# Breakdown bound on a gate-depleted boron delta layer

A gate on one side of a boron delta layer can remove all of its holes while keeping the barrier field below a limit $F_c$ if and only if

$$
N<\frac{\varepsilon F_c}{q},
$$

where $N$ is the number of acceptors per unit area, $\varepsilon$ the permittivity of the semiconductor and $q$ the elementary charge. The depth $d$ of the layer sets the potential drop needed for depletion, yet it is absent from this bound. The derivation below starts from Gauss's law. At each stop, cover the lines that follow and write down your prediction first.

## 1. Premises and conventions

**Geometry.** All quantities depend on the coordinate $z$ alone. The gate-side face of the semiconductor barrier is at $z=0$, the acceptor sheet is at $z=d>0$, and $z$ increases away from the gate. The gate is an ideal conductor that lies directly on the face $z=0$, with no insulator between.

**Dielectric.** The semiconductor is linear and has one uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.

**Charge.** The sheet holds $N$ acceptors per unit area. Let $p$ be the number of holes per unit area in the sheet, with $0\le p\le N$. This count includes holes bound to acceptors, because a neutral acceptor is an ionized acceptor plus one bound hole. The semiconductor contains no other charge. Holes that leave the sheet pass through a side contact into the external circuit.

**One-sided gate.** The field vanishes for $z>d$. All the charge that balances the sheet therefore sits on the gate.

**Static conditions.** Each value of $p$ is treated as an electrostatic state.

**Limit.** The magnitude of the field in the barrier $0<z<d$ must stay strictly below $F_c$. The number $F_c$ is prescribed and depends on neither $N$ nor $d$.

**Signs.** $F(z)$ is the component of the electric field along $+z$, and $\phi$ is the electrostatic potential, so that $F=-d\phi/dz$. The potential drop across the barrier is

$$
V=\phi(0)-\phi(d).
$$

This $V$ is an electrostatic potential difference inside the semiconductor, not the applied gate bias.

## 2. The charge that appears when holes leave

> **Predict.** The sheet starts with $p=N$. What is its net charge per unit area after some of the holes have left?

Each ionized acceptor carries $-q$ and each hole carries $+q$. The net sheet charge is

$$
\sigma=-qN+qp=-q(N-p).
$$

It is zero at $p=N$ and reaches $-qN$ at full depletion, $p=0$. Removing positive holes thus exposes negative acceptors.

## 3. The field in the barrier

Gauss's law in one dimension reads

$$
\varepsilon\frac{dF}{dz}=\rho(z),\qquad \rho(z)=-q(N-p)\,\delta(z-d).
$$

Between the gate and the sheet $\rho=0$, so $F$ has a constant value $F_b$ there. Integrating across the sheet gives

$$
\varepsilon\left[F(d^+)-F(d^-)\right]=-q(N-p).
$$

> **Predict.** The gate is one-sided. Which of the two fields in the bracket is already known, and what sign must the other have?

The one-sided premise gives $F(d^+)=0$, and by definition $F(d^-)=F_b$. Hence

$$
-\varepsilon F_b=-q(N-p)
\quad\Longrightarrow\quad
F_b=\frac{q(N-p)}{\varepsilon}.
$$

The field is positive: it points from the gate to the sheet. It pushes holes away from the gate, and it ends on the negative acceptors. The gate carries the opposite charge, $+q(N-p)$ per unit area.

No length has entered so far. The field of a planar charge is fixed by the charge per unit area, and the distance between the two charged planes does not change it.

## 4. The potential drop

The drop follows by integrating the constant field:

$$
V=\int_0^d F_b\,dz=\frac{q(N-p)\,d}{\varepsilon}.
$$

> **Predict.** Put $p=0$. How does the drop for full depletion change when the sheet is placed twice as deep?

At full depletion

$$
V_{\rm dep}=\frac{qNd}{\varepsilon},
$$

so twice the depth needs twice the drop.

### A check through the energy

A factor of one half in $V_{\rm dep}$ would be easy to introduce by mistake, so test the result by a second route. Write $Q=q(N-p)$ for the charge per unit area moved from the sheet to the gate. The field fills the barrier alone, and its energy per unit area is

$$
U=\frac{1}{2}\varepsilon F_b^2\,d=\frac{Q^2d}{2\varepsilon}.
$$

Moving a further positive charge $dQ$ from the sheet to the gate raises it through the potential difference $V$ and costs the work $V\,dQ$. This work is stored in the field, so

$$
V=\frac{dU}{dQ}=\frac{Qd}{\varepsilon}=\frac{q(N-p)d}{\varepsilon}.
$$

The two routes agree. The factor one half belongs to the energy, because the drop grows from zero while the charge is moved; it does not belong to the final drop.

## 5. From the field to the bound

The limit must hold throughout the depletion, from $p=N$ down to $p=0$.

> **Predict.** At which value of $p$ is the barrier field largest?

Differentiate the field with respect to the hole density:

$$
\frac{dF_b}{dp}=-\frac{q}{\varepsilon}<0.
$$

The field rises steadily as holes leave, and its largest value on the interval $0\le p\le N$ occurs at $p=0$:

$$
F_{\rm dep}=\frac{qN}{\varepsilon}.
$$

If this value is below $F_c$, so is the field at every earlier stage. If it is not, full depletion itself violates the limit. The requirement is therefore equivalent to

$$
\frac{qN}{\varepsilon}<F_c .
$$

Multiplication by the positive quantity $\varepsilon/q$ preserves the inequality and gives

$$
\boxed{\,N<N_{\max}=\frac{\varepsilon F_c}{q}\,}
$$

The condition is both necessary and sufficient under the stated premises.

## 6. Why depth gives no relief

> **Predict.** Someone proposes to rescue a sheet with $N>N_{\max}$ by burying it deeper, since the same drop $V$ across a thicker barrier gives a smaller field. What does the proposal leave out?

At fixed $V$ the field is indeed $V/d$, and it falls with depth. But the number of holes removed falls with it:

$$
N-p=\frac{\varepsilon V}{qd}.
$$

To complete the depletion, the drop has to rise to $V_{\rm dep}=qNd/\varepsilon$. The field is then

$$
\frac{V_{\rm dep}}{d}=\frac{1}{d}\,\frac{qNd}{\varepsilon}=\frac{qN}{\varepsilon},
$$

and the depth cancels. Depth and sheet density thus have separate roles: $N$ alone fixes the field at full depletion, and the product $Nd$ fixes the drop. For a permitted sheet the drop satisfies $V_{\rm dep}<F_cd$.

### What remains in a sheet that is too dense

Suppose $N\ge N_{\max}$. The limit still permits partial depletion. From $q(N-p)/\varepsilon<F_c$ it follows that

$$
p>N-\frac{\varepsilon F_c}{q}=N-N_{\max}.
$$

The excess of acceptors over the bound is thus a lower limit on the hole density that remains, and a change of depth cannot remove it.

## 7. A layer of finite thickness

Now replace the ideal sheet by a volume density of acceptors $n(z)$, confined to $a\le z\le b$ with $a>0$, and keep the same total:

$$
\int_a^b n(z)\,dz=N.
$$

Take the layer to be fully depleted, with zero field for $z>b$.

> **Predict.** Does spreading the acceptors lower the largest field? Which single length replaces $d$ in the drop?

Gauss's law is now $\varepsilon\,dF/dz=-q\,n(z)$. Integration from $z$ to $b$, with $F(b)=0$, gives

$$
F(z)=\frac{q}{\varepsilon}\int_z^b n(s)\,ds.
$$

Since $n\ge0$, this field never increases with $z$. Its largest value is reached between the gate and the layer, where the integral contains all the acceptors:

$$
F_{\rm largest}=\frac{qN}{\varepsilon}.
$$

The bound on $N$ is unchanged. Spreading the acceptors changes where the field falls to zero, but the gate-side barrier still carries the flux of all of them.

For the drop across the whole structure, integrate once more:

$$
\phi(0)-\phi(b)=\frac{q}{\varepsilon}\int_0^b dz\int_z^b n(s)\,ds.
$$

The region of integration is $0<z<s<b$. Doing the $z$ integral first gives a factor $s$:

$$
\phi(0)-\phi(b)=\frac{q}{\varepsilon}\int_0^b s\,n(s)\,ds
=\frac{qN\bar z}{\varepsilon},
\qquad
\bar z=\frac{1}{N}\int_a^b s\,n(s)\,ds.
$$

The depth $d$ is replaced by the mean acceptor depth $\bar z$.

**Try it.** Take a wedge-shaped profile that rises linearly from zero at $a$ over a width $w$:

$$
n(s)=\frac{2N(s-a)}{w^2},\qquad a\le s\le a+w.
$$

Find the drop before reading on.

The field inside the wedge is

$$
F(z)=\frac{qN}{\varepsilon}\left[1-\frac{(z-a)^2}{w^2}\right].
$$

The barrier in front of the wedge contributes $qNa/\varepsilon$. The wedge contributes $(qN/\varepsilon)(w-w/3)$. The sum is

$$
\phi(0)-\phi(a+w)=\frac{qN}{\varepsilon}\left(a+\frac{2w}{3}\right),
$$

and $a+2w/3$ is the mean depth of this profile, as the general formula requires.

## 8. What a second gate changes

In section 3 the one-sided premise set $F(d^+)$ to zero. To see what it controls, return to the ideal sheet and place a second gate directly on the rear face of the semiconductor, at distance $d_r$ from the sheet. Apply the same limit $F_c$ to the field magnitude on both sides.

> **Predict.** By what factor can the permitted acceptor density grow?

Let $F_f$ be the front field and $F_r$ the rear field, each counted positive when it points toward the sheet. Then $F(d^-)=F_f$ and $F(d^+)=-F_r$. The jump condition at $p=0$ becomes

$$
\varepsilon(-F_r-F_f)=-qN
\quad\Longrightarrow\quad
F_f+F_r=\frac{qN}{\varepsilon}.
$$

Both fields are below $F_c$, so their sum is below $2F_c$, and

$$
N<\frac{2\varepsilon F_c}{q}.
$$

Every density below this value can be depleted within the limit by sharing the flux equally, $F_f=F_r=qN/(2\varepsilon)$. The drops from the two gates to the sheet are then

$$
V_f=\frac{qNd}{2\varepsilon},\qquad V_r=\frac{qNd_r}{2\varepsilon}.
$$

The permitted density doubles because the flux ending on the acceptors now has two paths. The two distances again affect the drops and leave the bound alone.

## 9. Numerical illustration

Consider a model boron delta layer in diamond with a one-sided gate. The sheet holds 3 × 10¹³ acceptors per square centimetre, and the prescribed field limit is 10⁷ V/cm. The model uses an assumed relative permittivity of 5.7 and an assumed sheet depth of 20 nm. The results below belong to this model.

> **Predict.** Which of these four inputs are needed to decide whether full depletion is permitted?

The density, the field limit and the permittivity are needed; the depth is not.

**Step 1: the bound.** The largest density is

$$
N_{\max}=\frac{\varepsilon_r\varepsilon_0F_c}{q},
$$

which gives 3.15 × 10¹³ acceptors per square centimetre. The sheet lies below this value, so the model permits full depletion.

**Step 2: the field.** At full depletion $F_{\rm dep}=qN/(\varepsilon_r\varepsilon_0)$ is 9.52 × 10⁶ V/cm, which is below the limit. The unused part of the permitted density is 4.8 percent of $N_{\max}$.

**Step 3: the drop.** Depth now enters through $V_{\rm dep}=F_{\rm dep}d$:

| Sheet depth (nm) | Barrier field at full depletion (V/cm) | Drop for full depletion (V) |
|---:|---:|---:|
| 20 | 9.52 × 10⁶ | 19.0 |
| 40 | 9.52 × 10⁶ | 38.1 |

The second row doubles the depth. The drop doubles and the field stays the same.

The plot below shows the potential at full depletion for the two depths in the table, with the acceptor density held at 3 × 10¹³ per square centimetre and the relative permittivity at 5.7. The two sloping parts are parallel, because their steepness is the barrier field, which does not depend on depth. The deeper sheet only prolongs the slope, so its curve starts twice as high at the gate.

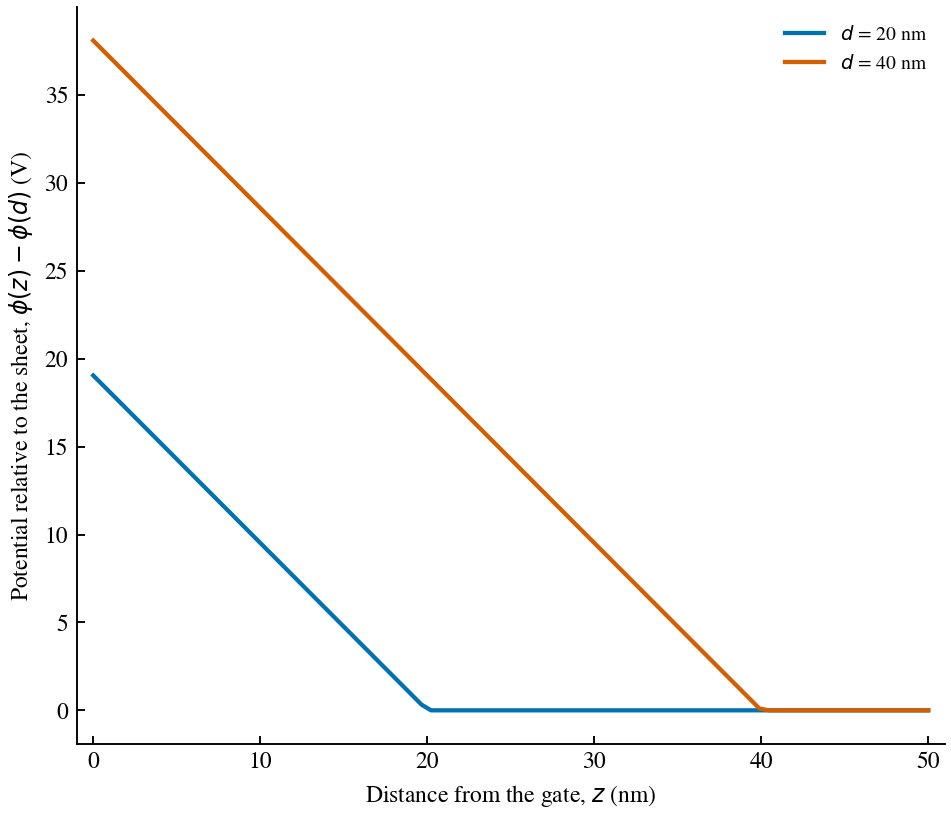

**Step 4: the role of the assumed permittivity.** Solving $qN/(\varepsilon_r\varepsilon_0)<F_c$ for the relative permittivity gives

$$
\varepsilon_r>\frac{qN}{\varepsilon_0F_c}.
$$

For the given density and limit, the right-hand side is 5.43. The assumed value satisfies this condition, and full depletion of the sheet by a one-sided gate stays within the prescribed field limit at either depth in the table.